\paragraph{What the product says.}
A potential step starts the deposition of a metal with ion charge $z$ on a foreign, inert cathode. The current density $i$ is counted positive for deposition and refers to the whole electrode area. It rises while nuclei grow, passes a maximum $i_m$ at time $t_m$, and falls when the diffusion zones have merged. For three-dimensional growth under diffusion control,
\begin{equation}
\frac{i_m^2t_m}{(zFc)^2D}=
\begin{cases}
0.1629 & \text{instantaneous nucleation},\\
0.2598 & \text{progressive nucleation}.
\end{cases}
\label{eq:inv}
\end{equation}
Here $c$ is the bulk concentration of the metal ion, $D$ its diffusion coefficient and $F$ the Faraday constant. Instantaneous means that all $N$ nuclei per unit area exist at $t=0$. Progressive means that nuclei appear at a constant rate $J$ per unit area and time. Neither $N$ nor $J$ stands in (\ref{eq:inv}). The comments below supply the steps behind this and then use it to predict responses.

\paragraph{On the symbol $c$.}
Diffusion is driven by a difference. Let $c_s$ be the ion concentration at the growing metal surface, held constant by the potential, and let
\begin{equation}
\Delta c=c-c_s .
\end{equation}
At given time, nucleus radius and coverage, all fluxes below are proportional to $\Delta c$. Equation (\ref{eq:inv}) is the case $c_s=0$, and any other constant $c_s$ replaces $c$ by $\Delta c$. The further premises are: constant $D$, no migration or convection, no current besides deposition, and hemispherical nuclei that start with zero radius.

\paragraph{On the growth of one nucleus.}
Around a hemisphere of radius $r$ the quasi-steady concentration at distance $\rho$ from its centre is $c-\Delta c\,r/\rho$. The molar flux density at the surface is therefore $D\Delta c/r$. With the molar volume $V_m$ of the metal,
\begin{equation}
\frac{dr}{da}=\frac{V_mD\Delta c}{r}
\quad\Rightarrow\quad
r=\sqrt{2DV_m\Delta c\,a},
\end{equation}
where $a$ is the age of the nucleus. The surface area is $2\pi r^2$, so the nucleus draws the current $2\pi zFD\Delta c\,r$.

\paragraph{On the zone, which is flat although the nucleus is not.}
The model replaces the hemispherical supply by a disc on the electrode. The disc receives the planar flux that a uniformly active electrode would have at time $t$ after the step, which is the Cottrell flux:
\begin{equation}
j_{\mathrm{pl}}=\Delta c\sqrt{\frac{D}{\pi t}} .
\end{equation}
The area $S$ of the disc is fixed by the demand that disc and isolated nucleus carry equal currents:
\begin{equation}
S=\frac{2\pi D\Delta c\,r}{j_{\mathrm{pl}}}
=\pi kD\sqrt{t\,a},
\qquad
k=\sqrt{8\pi V_m\Delta c}.
\label{eq:zone}
\end{equation}
Two clocks appear here. The planar flux ages from the step, the nucleus from its birth. For instantaneous nucleation $a=t$ and $S=\pi kDt$.

\paragraph{On overlap.}
The sum of all disc areas per unit electrode area, with overlaps counted repeatedly, is the extended coverage $x$. Let the nuclei be placed independently and uniformly, and in the progressive case let births be independent of earlier nuclei. The number of discs over a given point is then Poisson distributed with mean $x$. The point is free with probability $e^{-x}$, so the covered fraction is
\begin{equation}
\theta=1-e^{-x}.
\end{equation}

\paragraph{On the factor $4/3$ in progressive nucleation.}
For $N$ nuclei of equal age, $x=\pi kDN\,t$. For a constant birth rate the discs of all ages must be added:
\begin{equation}
x=J\int_0^t\pi kD\sqrt{t\,a}\;da=\frac{2}{3}\,\pi kDJ\,t^2 .
\end{equation}
Written as $\tfrac12\pi k'DJt^2$, the same expression has $k'=\tfrac43k$. The factor comes from the two clocks in (\ref{eq:zone}). Both cases have the form
\begin{equation}
x=b\,t^n,\qquad
b_1=\pi kDN,\qquad b_2=\tfrac23\pi kDJ,
\label{eq:x}
\end{equation}
with $n=1$ for instantaneous and $n=2$ for progressive nucleation.

\paragraph{On the maximum, and why there is one.}
The current density is the planar one times the covered fraction:
\begin{equation}
i=zF\Delta c\sqrt{\frac{D}{\pi t}}\,\bigl(1-e^{-x}\bigr).
\label{eq:i}
\end{equation}
Differentiation with $x=bt^n$ gives
\begin{equation}
\frac{di}{dt}=zF\Delta c\sqrt{\frac{D}{\pi}}\;
\frac{e^{-x}}{2t^{3/2}}\,\bigl(1+2nx-e^{x}\bigr).
\end{equation}
The bracket vanishes at $x=0$, has the slope $2n-1>0$ there, and is concave. It therefore has one positive root $x_n$, is positive before it and negative after it. The maximum obeys
\begin{equation}
e^{x_n}=1+2n\,x_n,
\qquad x_1=1.2564,\qquad x_2=2.3367.
\label{eq:root}
\end{equation}

\paragraph{On the disappearance of the nuclei.}
The root $x_n$ contains no material quantity and no density. The density decides when the coverage of the maximum is reached, through $t_m=(x_n/b_n)^{1/n}$, but not how large that coverage is. Squaring (\ref{eq:i}) and multiplying by $t$ removes the explicit time:
\begin{equation}
i_m^2t_m=\frac{(1-e^{-x_n})^2}{\pi}\,(zF\Delta c)^2D .
\label{eq:P}
\end{equation}
For a fully covered electrode, $i^2t$ equals $(zF\Delta c)^2D/\pi$ at every time. The invariant is this constant multiplied by the square of a fixed coverage, $\theta_m=0.7153$ for $n=1$ and $\theta_m=0.9034$ for $n=2$. Inserting them gives the two numbers in (\ref{eq:inv}).

\paragraph{The question of response.}
Consider a model cell: a divalent metal is deposited from a perchlorate electrolyte on an n-doped semiconductor cathode. The metal ion has $z=2$ and $c=5$ mol/m$^3$, and at first $c_s=0$. The assumed parameters are $D=1000$ $\mu$m$^2$/s, $V_m=20$ cm$^3$/mol, $N=0.01$ $\mu$m$^{-2}$ for the instantaneous case and $J=0.01$ $\mu$m$^{-2}$\,s$^{-1}$ for the progressive case. All numbers that follow are results of this model.

Equations (\ref{eq:x}) and (\ref{eq:i}) give the starting point:
\begin{center}
\begin{tabular}{lccc}
nucleation & $t_m$ (s) & $i_m$ (A/m$^2$) & $i_m^2t_m$ (A$^2$\,s/m$^4$)\\
\hline
instantaneous & 0.798 & 13.8 & 152\\
progressive & 1.49 & 12.7 & 242
\end{tabular}
\end{center}
One condition is now changed at a time. In which direction, and by what factor, do $t_m$, $i_m$ and their product $i_m^2t_m$ respond?

\paragraph{Change 1: four times as many nuclei.}
\emph{Reasoning.} More nuclei fill the surface sooner, so the maximum comes earlier. The planar flux is larger at earlier times, so the maximum is also higher. The coverage at the maximum stays the same, and the two shifts cancel in the product.

\emph{Calculation.} For $n=1$, $t_m\propto N^{-1}$ and $i_m\propto t_m^{-1/2}\propto N^{1/2}$. The time falls to a quarter, 0.199 s, and the current doubles to 27.6 A/m$^2$. The product remains 152 A$^2$\,s/m$^4$. If instead $J$ is quadrupled in the progressive case, $t_m\propto J^{-1/2}$ halves and $i_m\propto J^{1/4}$ grows by $\sqrt2$. The product is again unchanged.

The transient for the original density, $N=0.01$ $\mu$m$^{-2}$, is compared here with the one for $4N$, both for instantaneous nucleation with $z=2$, $c=5$ mol/m$^3$, $c_s=0$, $D=1000$ $\mu$m$^2$/s and $V_m=20$ cm$^3$/mol. On the logarithmic axes the straight line marks the constant product $i^2t=152$ A$^2$\,s/m$^4$. It passes through both maxima, although the one for $4N$ is earlier and higher.

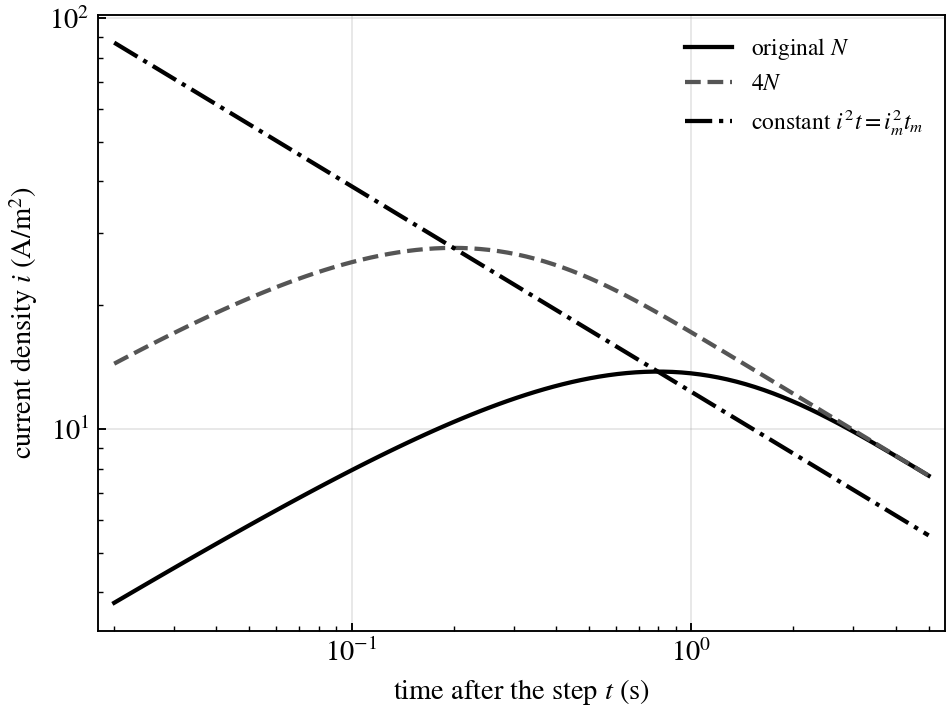

\paragraph{Change 2: twice the ion concentration.}
\emph{Reasoning.} At fixed $N$ or $J$ and fixed $D$, the planar flux doubles. The nuclei also grow faster, their zones meet earlier, and the maximum moves to a time of larger planar flux. The current must therefore more than double. The product sees none of the timing and must rise fourfold.

\emph{Calculation.} From (\ref{eq:zone}), $k\propto\Delta c^{1/2}$. Hence
\begin{equation}
\begin{aligned}
n=1:&\quad t_m\propto\Delta c^{-1/2}, & i_m&\propto\Delta c^{5/4},\\
n=2:&\quad t_m\propto\Delta c^{-1/4}, & i_m&\propto\Delta c^{9/8}.
\end{aligned}
\label{eq:cexp}
\end{equation}
The current grows by the factor 2.38 in the instantaneous and 2.18 in the progressive case. The time shrinks by the factors 0.707 and 0.841. In both cases $i_m^2t_m\propto\Delta c^2$, which gives the factor 4.

\paragraph{Change 3: half the diffusion coefficient.}
\emph{Reasoning.} The Cottrell flux at a given time varies as $D^{1/2}$, which suggests a current reduced by $\sqrt2$. This guess leaves out the shift of the maximum. Slower diffusion also delays the overlap, and the later maximum samples a smaller planar flux. The current must fall by more than $\sqrt2$.

\emph{Calculation.} For $n=1$ the extended coverage depends on $Dt$, so $t_m$ doubles. The factor $\sqrt{D/t_m}$ in (\ref{eq:i}) then halves, and so does $i_m$. For $n=2$ the coverage depends on $Dt^2$. The time grows by $\sqrt2$, and the current changes by $2^{-3/4}=0.595$. The product halves in both cases:
\begin{equation}
\tfrac14\cdot2=\tfrac12,
\qquad
2^{-3/2}\cdot2^{1/2}=\tfrac12 .
\end{equation}

\paragraph{Change 4: a less negative potential.}
\emph{Reasoning.} Let the surface concentration rise from zero to the fraction $\sigma=c_s/c$, with an assumed value $\sigma=0.1$. The driving difference becomes $(1-\sigma)c$, and the product must fall. The potential may change the number of nuclei at the same time. By Change 1 this alters $i_m$ and $t_m$ separately, but not their product. The prediction for the product therefore needs no knowledge of how $N$ depends on potential. Since the condition is stated through $c_s$, it needs no division of the applied potential between semiconductor and electrolyte either.

\emph{Calculation.} The product is multiplied by
\begin{equation}
(1-\sigma)^2=0.810,
\end{equation}
a decrease of 19 per cent in either nucleation mode. If $N$ does stay fixed in the instantaneous case, (\ref{eq:cexp}) adds the separate factors: 0.877 for $i_m$ and 1.05 for $t_m$.

\paragraph{Change 5: progressive in place of instantaneous nucleation.}
\emph{Reasoning.} At the maximum, the relative growth of coverage balances the relative decay of the planar flux:
\begin{equation}
\frac{d\ln\theta}{d\ln t}=\frac{n\,x}{e^x-1}=\frac12 .
\end{equation}
The function $x/(e^x-1)$ decreases with $x$. A larger $n$ therefore moves the balance to a larger $x$. Progressive nucleation reaches its maximum with more of the surface covered, and the product must rise.

\emph{Calculation.} At equal $\Delta c$ and $D$, the product changes by the factor
\begin{equation}
\left(\frac{1-e^{-x_2}}{1-e^{-x_1}}\right)^2=1.595.
\end{equation}
This holds for any pair of $N$ and $J$. The separate changes of $i_m$ and $t_m$ depend on the chosen pair. If $D$ is computed from a progressive transient with the instantaneous constant, the result is too large by this same factor.

\paragraph{Change 6: a delay before the first nuclei.}
\emph{Reasoning.} Suppose that no ion is discharged during a time $\delta$ after the step. The electrolyte stays uniform, and the whole process then starts as if the step had come at $\delta$. The current maximum keeps its height, but the recorded time is $t_m+\delta$. A product formed with the recorded time is too large. The error is relatively greater when $t_m$ is short, so the recorded product now rises with the number of nuclei.

\emph{Calculation.} The recorded product is
\begin{equation}
i_m^2(t_m+\delta)=i_m^2t_m\left(1+\frac{\delta}{t_m}\right).
\end{equation}
With an assumed $\delta=0.1$ s, the factor in brackets is 1.13 for the original instantaneous case and 1.50 after the fourfold increase of $N$. The invariance can be used to remove the delay. Let two transients $A$ and $B$ share $\Delta c$, $D$, $\delta$ and the nucleation mode, but differ in $N$. With recorded times $\tau=t_m+\delta$, equality of the true products gives
\begin{equation}
i_A^2(\tau_A-\delta)=i_B^2(\tau_B-\delta)
\quad\Rightarrow\quad
\delta=\frac{i_A^2\tau_A-i_B^2\tau_B}{i_A^2-i_B^2}.
\end{equation}
The two model transients return $\delta=0.100$ s.

\paragraph{The responses side by side.}
The table lists the factors by which each quantity is multiplied. In the last row $N$ and $J$ are held fixed.
\begin{center}
\begin{tabular}{lccccc}
& \multicolumn{2}{c}{instantaneous} & \multicolumn{2}{c}{progressive} & both\\
change & $t_m$ & $i_m$ & $t_m$ & $i_m$ & $i_m^2t_m$\\
\hline
$N$ or $J$ times 4 & 0.250 & 2 & 0.500 & 1.41 & 1\\
$c$ times 2 & 0.707 & 2.38 & 0.841 & 2.18 & 4\\
$D$ divided by 2 & 2 & 0.500 & 1.41 & 0.595 & 0.500\\
$c_s$ from 0 to $\sigma c$ & 1.05 & 0.877 & 1.03 & 0.888 & 0.810
\end{tabular}
\end{center}

\paragraph{On reading the maximum backwards.}
A known nucleation mode, $\Delta c$ and $V_m$ leave two unknowns in the instantaneous case, $D$ and $N$. The maximum supplies two readings. The product gives $D$ first, and the time then gives the density:
\begin{equation}
D=\frac{\pi\,i_m^2t_m}{(1-e^{-x_1})^2(zF\Delta c)^2},
\qquad
N=\frac{x_1}{\pi kD\,t_m}.
\end{equation}
The order matters because $t_m$ alone fixes the product $DN$. Two electrodes with equal $t_m$, $\Delta c$ and $V_m$ can differ in both factors, and the height of the maximum separates them.